\section*{Steady thickness and relaxation of a fluorosilyl layer}

\textbf{Build the model.} Silicon is exposed to XeF$_2$ at 300 K. A fluorosilyl layer of thickness $L\ge 0$ covers the silicon, and mobile fluorine has a fixed concentration $c_s$ at its outer face. The model has one variable, $L$, and two steps in series: diffusion through the layer (coefficient $D$) and first-order reaction at the buried interface (rate constant $k$, concentration $c_i$). The fluorine flux $J$, positive towards the silicon, is taken as uniform across the layer at each moment:
\begin{equation}
J=\frac{D(c_s-c_i)}{L}=k c_i
\quad\Rightarrow\quad
J=\frac{k c_s}{1+kL/D}.
\end{equation}
Each fluorine atom consumed forms a layer volume $\Omega$, and volatilisation removes thickness at a constant rate $b>0$. Hence
\begin{equation}
\frac{dL}{dt}=\frac{a}{1+L/\lambda}-b,\qquad a=\Omega k c_s,\quad \lambda=\frac{D}{k}.
\end{equation}

\textbf{Pause.} Where does growth stop if $a>b$?

Setting the rate to zero gives $1+L/\lambda=a/b$, so
\begin{equation}
L_*=\lambda\left(\frac{a}{b}-1\right).
\end{equation}

\textbf{Solve the motion.} Define $\ell=a\lambda/b=L_*+\lambda$ and $x=(L-L_*)/\ell$. Then $1+L/\lambda=(a/b)(1+x)$, and the rate equation becomes
\begin{equation}
\frac{dx}{dt}=-\frac{1}{\tau}\,\frac{x}{1+x},\qquad \tau=\frac{a\lambda}{b^2}.
\end{equation}

\textbf{Pause.} What does this equation become for small $|x|$?

It becomes $dx/dt=-x/\tau$, so small deviations decay with time constant $\tau$. For any starting value $x_0$ with $L\ge0$, separating variables gives $xe^x=x_0e^{x_0}e^{-t/\tau}$, or
\begin{equation}
x(t)=W_0\!\left(x_0e^{x_0}e^{-t/\tau}\right),
\end{equation}
where $W_0$ is the principal Lambert function, defined by $W_0(z)e^{W_0(z)}=z$ and $W_0\ge-1$. This branch applies because $L\ge0$ implies $x>-1$.

\textbf{Put in numbers.} The model uses the assumed values $D=$ 100 nm$^2$/s, $k=$ 100 nm/s, $c_s=$ 0.2 nm$^{-3}$, $\Omega=$ 0.03 nm$^3$ and $b=$ 0.2 nm/s. They give
\begin{itemize}
\item $a=$ 0.600 nm/s and $\lambda=$ 1 nm;
\item $L_*=$ 2 nm and $\tau=$ 15 s.
\end{itemize}

\textbf{Compare with the general statement.} Thicken the steady layer by 0.03 nm. After one $\tau$, the full solution leaves a fraction 0.3702 of this deviation; the linear law leaves $e^{-1}=$ 0.3679.

Now start from bare silicon, $L=0$. Integrating the rate equation to $L_*/2$ gives
\begin{equation}
t_{1/2}=\tau\ln 2-\frac{L_*}{2b}.
\end{equation}
This is 5.40 s, whereas the linear law extended to this large deviation gives $\tau\ln2=$ 10.4 s. The full solution is faster because, for $-1<x<0$, its growth rate $-x/[\tau(1+x)]$ exceeds the linear rate $-x/\tau$ by $x^2/[\tau(1+x)]>0$.

The plot below shows the layer thickness $L$ growing from bare silicon according to the full solution and the extended linear law, with $a=$ 0.600 nm/s, $b=$ 0.2 nm/s and $\lambda=$ 1 nm held fixed. The full solution rises more steeply at first and crosses $L_*/2$ earlier, but both curves approach the same steady thickness $L_*$.

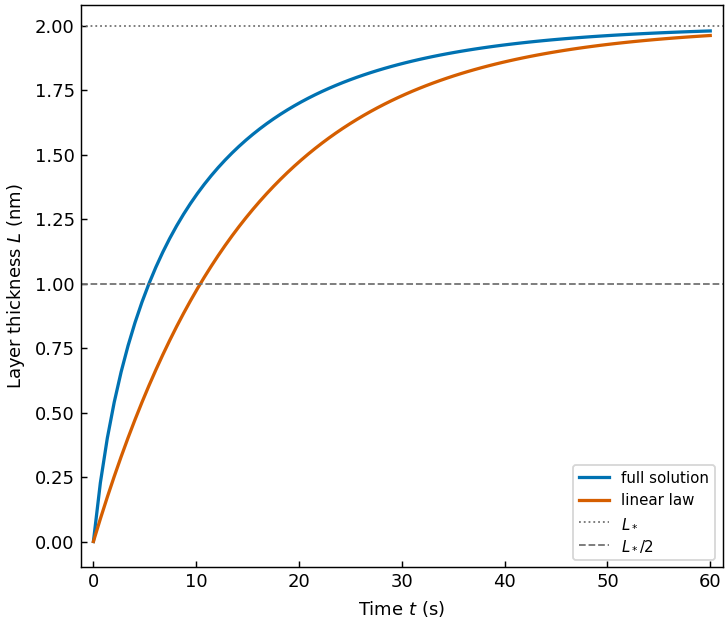

\textbf{Pause.} Double $c_s$ and keep the other parameters fixed. Does the layer relax faster?

It relaxes more slowly. Doubling $c_s$ doubles $a$, so $\tau$ rises to 30 s and $L_*$ to 5 nm. At the steady thickness, the slope of the growth rate is
\begin{equation}
\left.\frac{d}{dL}\left(\frac{a}{1+L/\lambda}-b\right)\right|_{L_*}
=-\frac{b^2}{a\lambda}=-\frac{1}{\tau}.
\end{equation}
A larger $a$ makes this restoring slope weaker.